\section*{Sheath--plasma resonance of a spherical impedance probe}

\subsection*{Model and result}

A conducting sphere of radius $a$ sits in a nitrogen discharge at 1~Pa. I model its sheath as vacuum for $a<r<b$. Outside it, for $r>b$, I take a uniform plasma of electron density $n$ with cold electrons, immobile ions and no collisions. The return electrode is a concentric sphere whose radius goes to infinity. I leave out the feed line, so all fields and currents are radial and depend on $r$ and $t$ alone.

Conventions: SI units, electron charge $-e$ with $e>0$, electron mass $m$, time factor $e^{-i\omega t}$, and
\begin{equation}
\omega_p^2=\frac{ne^2}{\varepsilon_0 m}.
\end{equation}
The rf voltage $V$ is the potential of the sphere minus that of the return electrode. The current $I$ is positive when it flows from the circuit into the sphere, and $Z=V/I$. By series resonance I mean $Z=0$ at $\omega>0$: a current flows at zero rf voltage. The claim is
\begin{equation}
\boxed{\;\omega_0=\omega_p\sqrt{1-\frac{a}{b}}\;}
\end{equation}
Since $0<a<b$, the root lies between 0 and 1, and $\omega_0<\omega_p$.

For numbers I use a model probe with $a=$ 2~mm, an assumed sheath thickness $b-a=$ 0.5~mm and an assumed density $n=$ 10¹⁶~m$^{-3}$. Then $\omega_p/2\pi=$ 0.898~GHz and $\omega_0/2\pi=$ 0.402~GHz. If I mistook $\omega_0$ for $\omega_p$, I would infer a density of 0.20 times the true one, because the inferred density scales as the square of the frequency.

The resonance climbs towards $\omega_p$ as the sheath thickens relative to the sphere, but stays below it throughout. The curve is the boxed result, plotted as $\omega_0/\omega_p$ against $(b-a)/a$, the only parameter on which this ratio depends. The vertical line marks the model probe at $(b-a)/a=$ 0.25, where $\omega_0/\omega_p=$ 0.45.

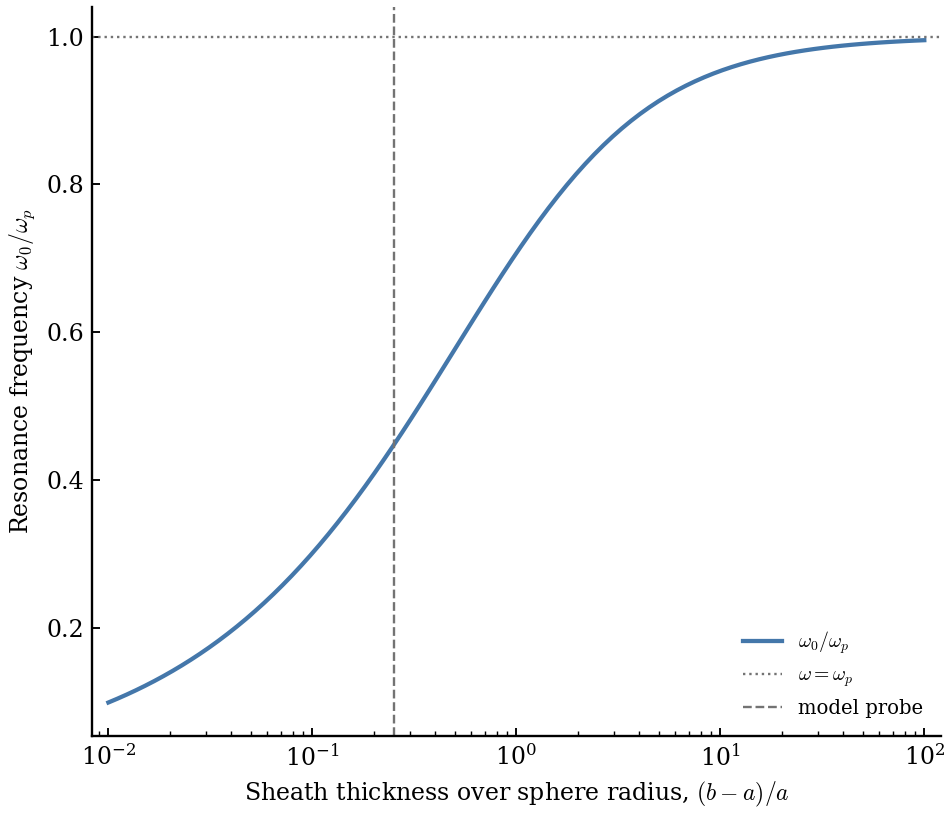

\subsection*{Derivation 1: driven response and impedance}

I drive the sphere at a real frequency $\omega\neq\omega_p$ and follow the total current outward. In the plasma, the linearised equation of motion gives
\begin{equation}
-i\omega m v=-eE,\qquad J=-nev=\frac{i\,ne^2}{m\omega}\,E .
\end{equation}
Adding the displacement current,
\begin{equation}
J-i\omega\varepsilon_0E=-i\omega\varepsilon_0\,\varepsilon(\omega)\,E,\qquad
\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega^2}.
\end{equation}
In the sheath $J=0$, which is the same expression with $\varepsilon=1$.

The sum of conduction and displacement current has no divergence, so the same $I$ crosses every sphere around the probe:
\begin{equation}
E(r)=\frac{i\,I}{4\pi\varepsilon_0\,\omega\, r^2}\times
\begin{cases}1, & a<r<b,\\[2pt] 1/\varepsilon(\omega), & r>b.\end{cases}
\end{equation}
I integrate the field from the sphere to infinity and divide by $I$:
\begin{equation}
Z=\frac{i}{4\pi\varepsilon_0\,\omega}\left[\frac1a-\frac1b+\frac{1}{\varepsilon(\omega)\,b}\right].
\end{equation}
The last two terms combine, because
\begin{equation}
\frac1{\varepsilon}-1=\frac{\omega^2}{\omega^2-\omega_p^2}-1=\frac{\omega_p^2}{\omega^2-\omega_p^2}.
\end{equation}
The bracket is therefore
\begin{equation}
\frac1a+\frac1b\,\frac{\omega_p^2}{\omega^2-\omega_p^2}
=\frac{\omega^2-\omega_p^2\,(1-a/b)}{a\,(\omega^2-\omega_p^2)},
\end{equation}
and the impedance becomes
\begin{equation}
Z(\omega)=\frac{i}{4\pi\varepsilon_0 a\,\omega}\;
\frac{\omega^2-\omega_p^2(1-a/b)}{\omega^2-\omega_p^2}.
\end{equation}
Its zero at positive frequency is $\omega_0=\omega_p\sqrt{1-a/b}$, which is the claim.

The formula also has a pole at $\omega_p$. If I know $a$ and read off both the zero and the pole, I get the sheath radius and the density from the same sweep:
\begin{equation}
b=\frac{a}{1-\omega_0^2/\omega_p^2},\qquad n=\frac{\varepsilon_0 m\,\omega_p^2}{e^2}.
\end{equation}

At the zero, $\varepsilon(\omega_0)=-a/(b-a)$. The field therefore reverses across the sheath edge:
\begin{equation}
\frac{E(b^+)}{E(b^-)}=\frac1{\varepsilon(\omega_0)}=-\frac{b-a}{a}.
\end{equation}
I keep this ratio as a cross-check for the second route.

\subsection*{Derivation 2: energy of the free oscillation}

Now I use no permittivity and no drive. I join the sphere to the return electrode by an ideal wire, which fixes $V=0$, and look for a free oscillation. If it carries current through the wire, then $V=ZI$ with $V=0$ and $I\neq0$ requires $Z=0$. Its frequency is the series resonance.

First I need the shape of the electron motion. Inside the plasma, continuity, Newton's law and Gauss's law give for the charge density $\rho$
\begin{equation}
\frac{\partial^2\rho}{\partial t^2}=-\nabla\cdot\frac{\partial \mathbf J}{\partial t}
=-\frac{ne^2}{m}\nabla\cdot\mathbf E=-\omega_p^2\,\rho .
\end{equation}
A mode with $\omega\neq\omega_p$ thus has $\rho=0$ in the plasma interior. The radial electron displacement $\xi$ is then free of divergence, and I write it as
\begin{equation}
\xi(r,t)=\frac{Q(t)}{4\pi n e\,r^2},\qquad r>b .
\end{equation}
For $Q>0$ the electrons have moved outward and uncovered ion charge $+Q$ at $r=b$. For $Q<0$ they have moved inward and put the charge $Q$ there. To lowest order in the displacement this is a surface charge at $r=b$.

The kinetic energy of the electrons is
\begin{equation}
T=\int_b^\infty \frac{mn}{2}\,\dot\xi^2\,4\pi r^2\,dr=\frac{m\,\dot Q^2}{8\pi n e^2\, b}.
\end{equation}
Let $q$ be the charge on the sphere. By Gauss's law, the charge enclosed at radius $r$ is $q$ in the sheath and $q+Q$ in the plasma, so the field energy is
\begin{equation}
W=\frac{1}{8\pi\varepsilon_0}\left[q^2\left(\frac1a-\frac1b\right)+\frac{(q+Q)^2}{b}\right].
\end{equation}

The Lagrangian is $T-W$ with coordinates $Q$ and $q$. The wire has no inductance, so $\dot q$ does not appear, and the equation for $q$ is a constraint:
\begin{equation}
\frac{\partial W}{\partial q}=\frac{1}{4\pi\varepsilon_0}\left(\frac qa+\frac Qb\right)=0
\quad\Longrightarrow\quad q=-\frac ab\,Q .
\end{equation}
The derivative $\partial W/\partial q$ is the potential of the sphere, so this is the condition $V=0$. The wire current $\dot q=-(a/b)\dot Q$ is nonzero, as required.

I insert $q$ into $W$. The sheath term in the bracket is
\begin{equation}
\frac{a^2}{b^2}\,\frac{b-a}{ab}\,Q^2=\frac{Q^2}{b}\,\frac ab\left(1-\frac ab\right),
\end{equation}
and the plasma term is $(Q^2/b)(1-a/b)^2$. Their sum is $(Q^2/b)(1-a/b)$, so
\begin{equation}
W=\frac{Q^2}{8\pi\varepsilon_0 b}\left(1-\frac ab\right).
\end{equation}
With $T$ from above, the remaining equation of motion is
\begin{equation}
\frac{m}{ne^2}\,\ddot Q+\frac{1}{\varepsilon_0}\left(1-\frac ab\right)Q=0,
\end{equation}
a harmonic oscillator with
\begin{equation}
\omega_0^2=\frac{ne^2}{\varepsilon_0 m}\left(1-\frac ab\right)=\omega_p^2\left(1-\frac ab\right).
\end{equation}
This agrees with the first route, and $\omega_0\neq\omega_p$ justifies setting $\rho=0$. The field ratio at the edge is $(q+Q)/q=1-b/a=-(b-a)/a$, also as before.

\subsection*{What each route assumes}

Both routes share the model: a sharp edge at $b$, an empty sheath, uniform cold plasma outside it, immobile ions, radial symmetry, a distant return electrode, and electron displacements small compared with $a$ and $b-a$.

\textbf{Route 1} assumes a steady harmonic drive and a local linear current response, summed up in $\varepsilon(\omega)$. It does not need energy conservation. It yields $Z$ at every real $\omega>0$ other than $\omega_p$.

\textbf{Route 2} assumes that energy is conserved and that the wire has neither resistance nor inductance. It needs no $\varepsilon(\omega)$. It yields the zero of $Z$ and the charges that take part, but not $Z$ at other frequencies.

The gas enters through the collisionless premise. I test that premise by adding a drag force $-m\nu v$ on each electron, with constant $\nu$. In route 1 this replaces $\omega^2$ by $\omega(\omega+i\nu)$ in $\varepsilon$; in route 2 it adds $\nu\dot Q$ to $\ddot Q+\omega_0^2Q=0$. Both changes give
\begin{equation}
\omega(\omega+i\nu)=\omega_0^2,\qquad
\omega=\sqrt{\omega_0^2-\frac{\nu^2}{4}}-\frac{i\nu}{2}\qquad(\nu<2\omega_0),
\end{equation}
for the root with positive real part. The free oscillation now decays as $e^{-\nu t/2}$.

For the nitrogen at 1~Pa I assume a gas temperature of 300~K and a momentum-transfer rate coefficient $K=$ 10⁻¹³~m$^3$\,s$^{-1}$. With the ideal-gas density $p/k_BT_g$,
\begin{equation}
\nu=\frac{p\,K}{k_B T_g},
\end{equation}
which gives $\nu=$ 2.41 × 10⁷~s$^{-1}$ and $\nu/\omega_0=$ 0.0096. In this model, collisions lower the oscillation frequency by a fraction 1.1 × 10⁻⁵ of $\omega_0$.